Dear colleague,

The way a correlation energy changes with the cutoff determines the density of an electron gas, tests whether the gas is fully spin-polarised, and supplies the energy that the cutoff leaves out. I will show you the inversion and its error bars on four numbers, made for this exercise and rounded as data are.

**The data**

Take a homogeneous gas with a neutralising background in the thermodynamic limit, in hartree atomic units. Its density is $n=n_\uparrow+n_\downarrow$ and its polarisation is $\zeta=(n_\uparrow-n_\downarrow)/n\ge 0$. The reference state fills one Fermi sphere per spin with plane waves of energy $k^2/2$, and $k_F$ is the radius of the larger sphere.

The correlation energy per electron, $e(Q)$, is calculated in the direct random-phase approximation (dRPA, label R) and in dRPA plus second-order screened exchange (SOSEX, label S). The response is kept at momenta $q<Q$, so that $E_{\rm cut}=Q^2/2$. The orbitals and the exchange interaction are not cut. With $Q_1$ = 10 bohr$^{-1}$, the data are the increments

$$D_1=e(2Q_1)-e(Q_1),\qquad D_2=e(4Q_1)-e(2Q_1),$$

given in nanohartree (nHa):

| Method | $D_1$ | $D_2$ |
|---|---|---|
| R | -10333.4 | -1290.0 |
| S | 54.0 | 1.7 |

I assign each entry an independent error of standard deviation $\sigma$ = 0.1 nHa. Your unknowns are $n$, $\zeta$ and the energy still missing at $4Q_1$.

**The large-momentum tail**

Let two electrons with momenta $\mathbf k,\mathbf k'$ and spins $s,s'$ scatter to $\mathbf k+\mathbf q$ and $\mathbf k'-\mathbf q$. With $\mathbf p=\mathbf k-\mathbf k'$, this costs the energy $\Delta=q^2+\mathbf q\cdot\mathbf p$. For $q>2k_F$ both final states are empty for any occupied pair. In a volume $\Omega$, with $v(q)=4\pi/q^2$, the ring amplitudes at each $\mathbf q$ obey

$$t_{kk'}=-\frac{v(q)}{\Omega\Delta}\Big(1+\sum_l t_{kl}\Big)\Big(1+\sum_l t_{lk'}\Big),\tag{1}$$

where the indices run over occupied states, spin included. Both energies are built from these amplitudes:

$$e=\frac{1}{2n\Omega^2}\sum_{\mathbf q,k,k'}t_{kk'}\big[v(q)-\lambda\,\delta_{ss'}\,v(|\mathbf q+\mathbf p|)\big],\tag{2}$$

with $\lambda=0$ for R and $\lambda=1$ for S.

At large $q$ each sum in (1) tends to $-4\pi n/q^4$. The rings therefore multiply the first-order amplitude $-v/(\Omega\Delta)$ by $1-8\pi n/q^4+\dots$, and they enter the tail four powers of $1/Q$ beyond the dRPA leading term. The first two orders follow from the first-order amplitude.

Put $x=p/q<1$, and let $\mu$ be the cosine of the angle between $\mathbf p$ and $\mathbf q$. The direct and exchange terms require the angular averages

$$g(x)=\frac12\int_{-1}^{1}\frac{d\mu}{1+x\mu}=\frac{\operatorname{artanh}x}{x},$$

$$\frac12\int_{-1}^{1}\frac{d\mu}{(1+x\mu)(1+2x\mu+x^2)}=\frac{g(x)}{1-x^2}.$$

The second follows by partial fractions, because $1/(1+2x\mu+x^2)$ also averages to $g(x)$. Replacing $\sum_{\mathbf q}$ by $\Omega\int d^3q/(2\pi)^3$ in (2) gives the omitted energy $T(Q)=e(\infty)-e(Q)$ at second order:

$$T(Q)=-4n\int_Q^\infty\frac{dq}{q^4}\left\langle g(x)\left[1-\frac{\lambda\,\delta_{ss'}}{1-x^2}\right]\right\rangle .\tag{3}$$

The angle brackets average over all pairs of occupied states. Since $g=1+x^2/3+x^4/5+\dots$ is even in $x$, the tail has the form

$$T(Q)=\frac{A}{Q^3}+\frac{B}{Q^5}+\frac{C}{Q^7}+\dots$$

At $x=0$ exchange cancels the same-spin pairs, whose share of all pairs is $(n_\uparrow^2+n_\downarrow^2)/n^2$. Hence

$$A_R=-\frac{4n}{3},\qquad A_S=fA_R,\qquad f=\frac{2n_\uparrow n_\downarrow}{n^2}=\frac{1-\zeta^2}{2}.\tag{4}$$

The dRPA error thus falls as $E_{\rm cut}^{-3/2}$ at any polarisation. Exchange halves the coefficient in the unpolarised gas and removes it in the fully polarised one.

For full polarisation, $k_F^3=6\pi^2n$, and averaging over two points of the Fermi sphere gives $\langle p^2\rangle=6k_F^2/5$ and $\langle p^4\rangle=72k_F^4/35$. For S the averaged quantity in (3) becomes $-x^2g/(1-x^2)=-x^2-4x^4/3-\dots$ Integration over $q$ yields

$$B_R=-\frac{8}{25}\,nk_F^2,\qquad B_S=+\frac{24}{25}\,nk_F^2.\tag{5}$$

In the fully polarised gas the S energy therefore converges as $E_{\rm cut}^{-5/2}$, and from below.

This sign belongs to our way of cutting. Swapping the two final states interchanges $v(q)$ and $v(|\mathbf q+\mathbf p|)$ at fixed $\Delta$. A cutoff on the orbitals respects that swap, so its omitted same-spin terms of second order combine into positive multiples of $-[v(q)-v(|\mathbf q+\mathbf p|)]^2/\Delta$, and its tail is negative.

**The inversion**

A pure $Q^{-3}$ tail gives $D_1/D_2=8$, and a pure $Q^{-5}$ tail gives 32. Your ratios are 8.01 for R and 31.8 for S, which points to full polarisation. To test this without presupposing it, keep both $A$ and $B$ free in each row and set $C$ aside for now. With $u=A/Q_1^3$ and $w=B/Q_1^5$,

$$D_1=\frac78u+\frac{31}{32}w,\qquad D_2=\frac{7}{64}u+\frac{31}{4^5}w.$$

Solving, and inserting the solution in $T(4Q_1)=u/4^3+w/4^5$, gives

$$u=\frac{8}{21}(32D_2-D_1),\qquad w=\frac{128}{93}(D_1-8D_2),\qquad T(4Q_1)=\frac{39D_2-D_1}{217}.\tag{6}$$

**How the errors carry through**

For independent errors, a combination $c_1D_1+c_2D_2$ has variance $(c_1^2+c_2^2)\sigma^2$. Applied to (6), this gives

$$\sigma_u=\frac{8\sqrt{1+32^2}}{21}\,\sigma,\qquad \sigma_w=\frac{128\sqrt{1+8^2}}{93}\,\sigma,\qquad \sigma_T=\frac{\sqrt{1+39^2}}{217}\,\sigma.$$

The covariance of two such combinations is $(c_1c_1'+c_2c_2')\sigma^2$, so $u$ and $w$ have the correlation coefficient

$$\rho=-\frac{1+8\cdot32}{\sqrt{(1+32^2)(1+8^2)}},$$

which equals -0.996. An error that raises $u$ thus tends to lower $w$. The data error is amplified by a factor of 12.2 in $u$ and 11.1 in $w$, whereas it enters the missing energy with a factor of 0.18. The results, in nHa, are:

| Method | $u$ | $w$ | $T(4Q_1)$ |
|---|---|---|---|
| R | -11789.2 ± 1.2 | -18.4 ± 1.1 | -184.224 ± 0.018 |
| S | 0.2 ± 1.2 | 55.6 ± 1.1 | 0.057 ± 0.018 |

By (4), the density is $n=-3Q_1^3u_R/4$, with error $\sigma_n=3Q_1^3\sigma_u/4$. You obtain $n$ = 0.0088419 ± 0.0000009 bohr$^{-3}$. The Wigner–Seitz radius $r_s=(3/4\pi n)^{1/3}$ has relative error $\sigma_n/(3n)$, so $r_s$ = 3.0000 ± 0.0001 bohr. At this density $2k_F$ is at most 1.61 bohr$^{-1}$, its value for full polarisation, so the premise $Q_1>2k_F$ holds.

The spin factor is $f=u_S/u_R$. The two rows are independent, and linearising the quotient gives

$$\sigma_f=\frac{\sigma_u\sqrt{1+f^2}}{|u_R|}.$$

The result is $f$ = -0.00001 ± 0.00010, compatible with zero. The minority fraction $y=n_\downarrow/n$ satisfies $f=2y(1-y)$, so the upper value $f+2\sigma_f$ corresponds to $y$ = 9.7 × 10⁻⁵.

The coefficients $w$ provide a check with no further parameter. For a fully polarised gas of the inferred density, (5) predicts $w_R$ = -18.4 nHa and $w_S$ = 55.1 nHa. Both lie within $\sigma_w$ of the fitted values. Had you corrected the last S energy with the unpolarised coefficient $-2n/3$, you would have added -92.1 nHa where the data call for 0.057 nHa.

The fully polarised S tail drops away from the other two curves in the plot of $|T(Q)|$, falling as $Q^{-5}$ while the R tail and the unpolarised S tail fall as $Q^{-3}$. The curves follow from (4) and (5) at the inferred density $n$ = 0.00884 bohr$^{-3}$, with only the leading term kept for $\zeta=0$, and the points are the fitted $T(4Q_1)$ with your increments added back to reach $2Q_1$ and $Q_1$. The S points follow the fully polarised curve, which at $4Q_1$ lies about three orders of magnitude below the unpolarised one.

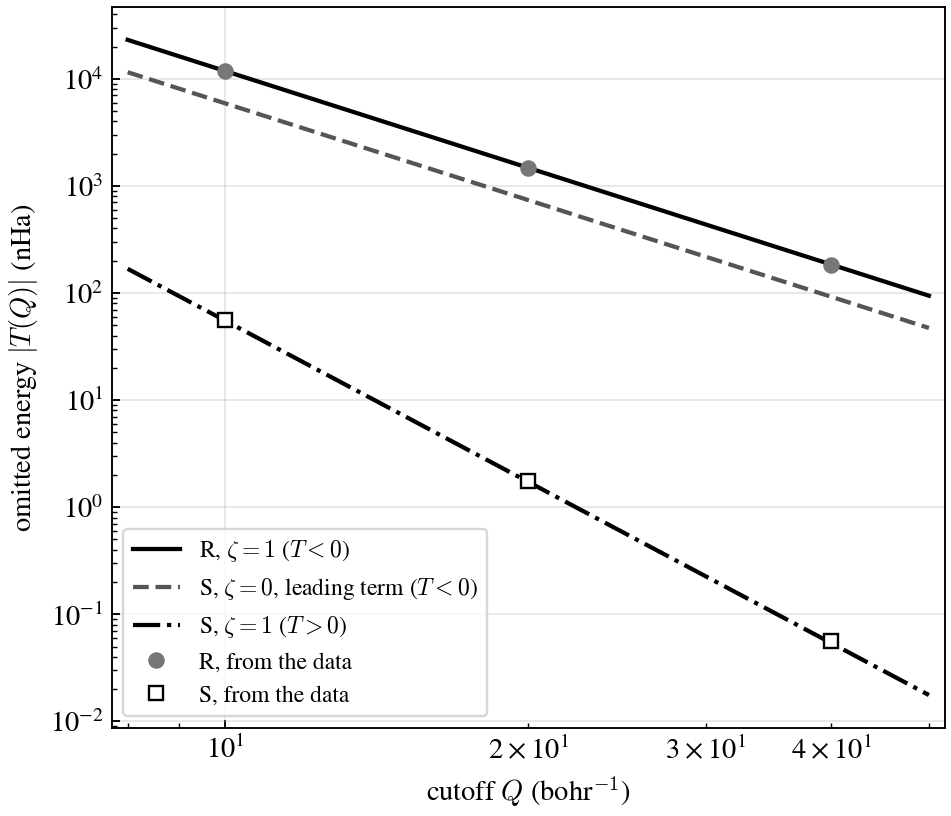

**The shift from the next term**

With $z=C/Q_1^7$, the next term adds $127z/128$ to $D_1$ and $127z/128^2$ to $D_2$. Through (6) it shifts the fitted $u$ by $-127z/448$ and the fitted $w$ by $635z/496$, and it displaces the extrapolated energy from the true limit by $-45z/(7\cdot31\cdot64)$. For full polarisation, the $x^4$ terms of (3) and the ring factor give

$$C_R=-\frac{4n}{7}\left(\frac{72}{175}k_F^4-8\pi n\right),\qquad C_S=\frac{384}{245}\,nk_F^4.$$

The rings are absent from $C_S$ because they multiply a bracket that vanishes at $x=0$. For S the three shifts are −0.17, 0.75 and −0.0019 nHa, each smaller in magnitude than the corresponding standard deviation. For R they are smaller still.

I made the data from (3), with the unexpanded $g$ and the factor $1-8\pi n/q^4$ in the integrand, for a model gas with the assumed values $r_s$ = 3 bohr and $\zeta=1$. Your inversion recovers both its radius and its spin factor $f=0$ within one standard deviation.

With best regards